# Hartree–Fock equations and the Lagrange multiplier matrix

**Problem.** (a) Derive the condition for a Slater determinant to have stationary energy, and show that the multipliers form a Hermitian matrix. (b) Specialise to the process gas H₂O with five doubly occupied orbitals. (c) Minimise the energy of the smallest nontrivial model directly. (d) Compare its solution with (a).

## (a) General derivation

The nuclei are clamped and their mutual repulsion is omitted. The one-electron operator $h$ is Hermitian and spin-free, and the Coulomb repulsion $w(1,2)$ is real and symmetric. Arguments include position and spin. A determinant of $N$ orthonormal spin orbitals has the energy

$$E=\sum_i\langle\chi_i|h|\chi_i\rangle+\tfrac12\sum_{ij}\langle\chi_i|J_j-K_j|\chi_i\rangle,$$

$$J_j\chi(1)=\chi(1)\int|\chi_j(2)|^2w(1,2)\,dx_2,\qquad K_j\chi(1)=\chi_j(1)\int\chi_j^*(2)\,w(1,2)\,\chi(2)\,dx_2 .$$

$J_j$ multiplies by a real function. The kernel $\chi_j(1)w(1,2)\chi_j^*(2)$ of $K_j$ turns into its complex conjugate when 1 and 2 are interchanged. Both operators are therefore Hermitian, and so is the Fock operator

$$f=h+\sum_j(J_j-K_j).$$

Introduce complex multipliers, with no symmetry presupposed:

$$L=E-\sum_{ij}\varepsilon_{ji}\left(\langle\chi_i|\chi_j\rangle-\delta_{ij}\right).$$

Varying $\chi_i$ and $\chi_j$ in the double sum of $E$ gives equal contributions, which cancels the factor $\tfrac12$:

$$\delta L=\sum_i\Big\langle\delta\chi_i\Big|f\chi_i-\sum_j\chi_j\varepsilon_{ji}\Big\rangle+\sum_i\Big\langle f\chi_i-\sum_j\chi_j\varepsilon_{ij}^*\Big|\delta\chi_i\Big\rangle .$$

Replacing $\delta\chi_i$ by $\mathrm i\,\delta\chi_i$ multiplies the two sums by $-\mathrm i$ and $+\mathrm i$, so stationarity requires each to vanish. The first gives the **Hartree–Fock equations**

$$f\chi_i=\sum_j\chi_j\,\varepsilon_{ji}.\tag{1}$$

Projection on $\chi_j$ and the Hermiticity of $f$ give

$$\varepsilon_{ji}=\langle\chi_j|f|\chi_i\rangle=\varepsilon_{ij}^*.\tag{2}$$

The second sum then vanishes as well.

A unitary mixing $\chi_i'=\sum_j\chi_jT_{ji}$ preserves $\sum_j\chi_j(1)\chi_j^*(2)$, hence $f$, and gives $\varepsilon'=T^\dagger\varepsilon T$. Since $\varepsilon$ is Hermitian, some $T$ diagonalises it; this defines the canonical orbitals.

## (b) Water

The ten spin orbitals are $\psi_m\alpha$ and $\psi_m\beta$, with $m=1,\dots,5$. Spin integration removes exchange between opposite spins. With $J_n$ and $K_n$ built from spatial orbitals,

$$\Big[h+\sum_{n=1}^5(2J_n-K_n)\Big]\psi_m=\sum_{n=1}^5\psi_n\varepsilon_{nm}.$$

The multiplier matrix consists of two identical Hermitian $5\times5$ blocks. The 25 real parameters of a block match five normalisations and ten complex orthogonality conditions.

## (c) Smallest model

An off-diagonal multiplier needs two occupied spin orbitals. If these span the whole basis, (1) holds trivially, so a third function is needed. Take two electrons of parallel spin on a chain of three orthonormal site functions, with

$$h=\begin{pmatrix}0&-t&0\\-t&-\Delta&-t\\0&-t&0\end{pmatrix},\qquad t>0 .$$

In chemists' notation, the repulsion integrals are taken as $(pq|kl)=\delta_{pq}\delta_{kl}V_{pk}$, with $V_{pp}=U$, $V_{12}=V_{23}=V$ and $V_{13}=W$. The assumed parameters are $t=2$ eV, $\Delta=4$ eV, $U=10$ eV, $V=5$ eV and $W=3$ eV. All numbers below belong to this model.

Let the columns of the $3\times2$ matrix $C$ hold the occupied orbitals, and put $P=CC^\dagger$. Then

$$E=\operatorname{tr}(hP)+\sum_{p<q}V_{pq}\left(P_{pp}P_{qq}-|P_{pq}|^2\right),$$

$$f_{pq}=h_{pq}+\delta_{pq}\sum_kV_{pk}P_{kk}-V_{pq}P_{pq}.$$

$U$ cancels between the Coulomb and exchange terms.

Every orthonormal pair has $P=1-vv^\dagger$, where $v$ is the normalised unoccupied orbital. The bracket in $E$ becomes $1-|v_p|^2-|v_q|^2=|v_k|^2$, with $k$ the third site. Thus

$$E=-\Delta+v^\dagger Mv,\qquad M=-h+\operatorname{diag}(V,W,V).$$

Define $d=(\Delta+W-V)/2$ and $R=\sqrt{d^2+2t^2}$. The eigenvalues of $M$ are $V$ and $V+d\pm R$. Because $R>|d|$, the minimum is

$$E_0=V-\Delta+d-R=-1.000\ \text{eV}.$$

With $c=\cos\theta$ and $s=\sin\theta$, the minimising $v$ and an orthonormal occupied pair $g,u$ are

$$v=\frac1{\sqrt2}\begin{pmatrix}c\\-\sqrt2\,s\\c\end{pmatrix},\quad g=\frac1{\sqrt2}\begin{pmatrix}s\\\sqrt2\,c\\s\end{pmatrix},\quad u=\frac1{\sqrt2}\begin{pmatrix}1\\0\\-1\end{pmatrix},$$

where $\cos2\theta=d/R$ and $\sin2\theta=\sqrt2\,t/R$, so that $\theta=0.615$ rad.

## (d) Comparison with the general equations

For arbitrary $\theta$, the Fock matrix is real and symmetric, with

$$f_{11}=f_{33}=Vc^2+W(1-c^2/2),\qquad f_{22}=-\Delta+V(1+s^2),$$

$$f_{12}=f_{23}=-t-Vcs/\sqrt2,\qquad f_{13}=Wc^2/2 .$$

Mirror symmetry decouples $u$ from $g$ and $v$. The remaining occupied–unoccupied element is

$$v^\dagger fg=d\sin2\theta-\sqrt2\,t\cos2\theta=\tfrac12\,\frac{\partial E}{\partial\theta}.$$

At which angles $\theta$ do the occupied orbitals satisfy (1)? The plot shows $E$ and $v^\dagger fg$ over one period in $\theta$, for $t=2$ eV, $\Delta=4$ eV, $V=5$ eV and $W=3$ eV. The element $v^\dagger fg$, which (1) requires to be zero, crosses zero only where $E$ is stationary.

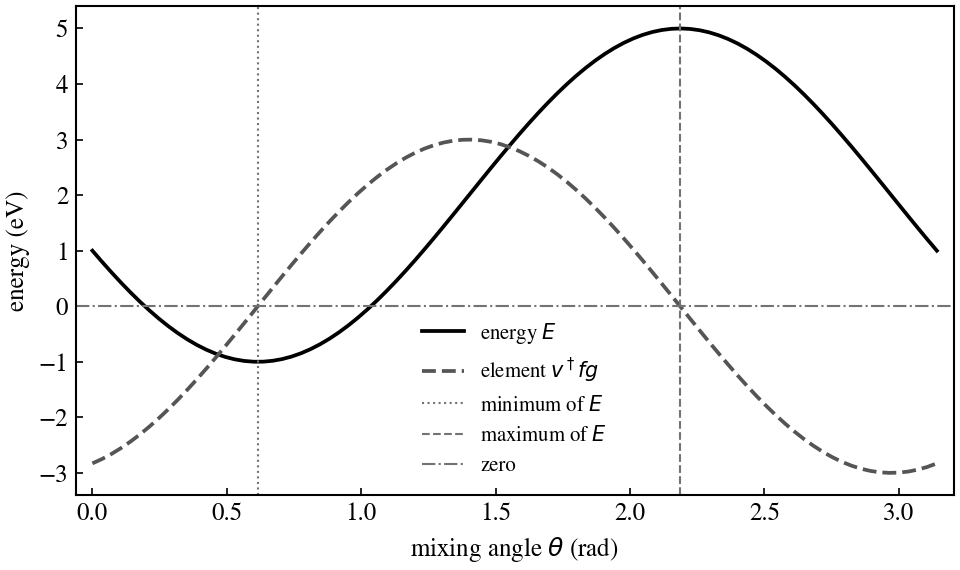

It vanishes at the minimum found in (c). There $f$ maps the occupied space into itself, as (1) states, and $g,u$ are canonical orbitals:

$$\varepsilon_u=Vc^2+Ws^2=4.333\ \text{eV},$$

$$\varepsilon_g=\varepsilon_u-\Delta c^2-\sqrt2\,t\sin2\theta=-1.000\ \text{eV}.$$

Now choose $\chi_1=(g+u)/\sqrt2$ and $\chi_2=e^{\mathrm i\gamma}(g-u)/\sqrt2$, with real $\gamma$. This leaves $P$, $E$ and $f$ unchanged. With $\varepsilon_\pm=(\varepsilon_g\pm\varepsilon_u)/2$, applying $f$ gives

$$f\chi_1=\varepsilon_+\chi_1+\varepsilon_-e^{-\mathrm i\gamma}\chi_2,\qquad f\chi_2=\varepsilon_-e^{\mathrm i\gamma}\chi_1+\varepsilon_+\chi_2 .$$

These are equations (1), or $fC=C\varepsilon$, with

$$\varepsilon=\begin{pmatrix}\varepsilon_+&\varepsilon_-e^{\mathrm i\gamma}\\\varepsilon_-e^{-\mathrm i\gamma}&\varepsilon_+\end{pmatrix}.$$

For $\gamma=\pi/3$, direct evaluation of (2) gives the same matrix:

$$C^\dagger fC=\begin{pmatrix}1.667&-2.667\,e^{\mathrm i\pi/3}\\-2.667\,e^{-\mathrm i\pi/3}&1.667\end{pmatrix}\text{eV}.$$

It is Hermitian, with eigenvalues $\varepsilon_g$ and $\varepsilon_u$.

Dropping $\varepsilon_{21}$ from the equation for $\chi_1$ leaves a residual of norm $|\varepsilon_-|=2.667$ eV. Using $\varepsilon_{12}$ in its place leaves one of norm $2|\varepsilon_-\sin\gamma|=4.619$ eV. These orbitals minimise the energy, and they satisfy (1) with the full Hermitian multiplier matrix in the index order $\varepsilon_{ji}$.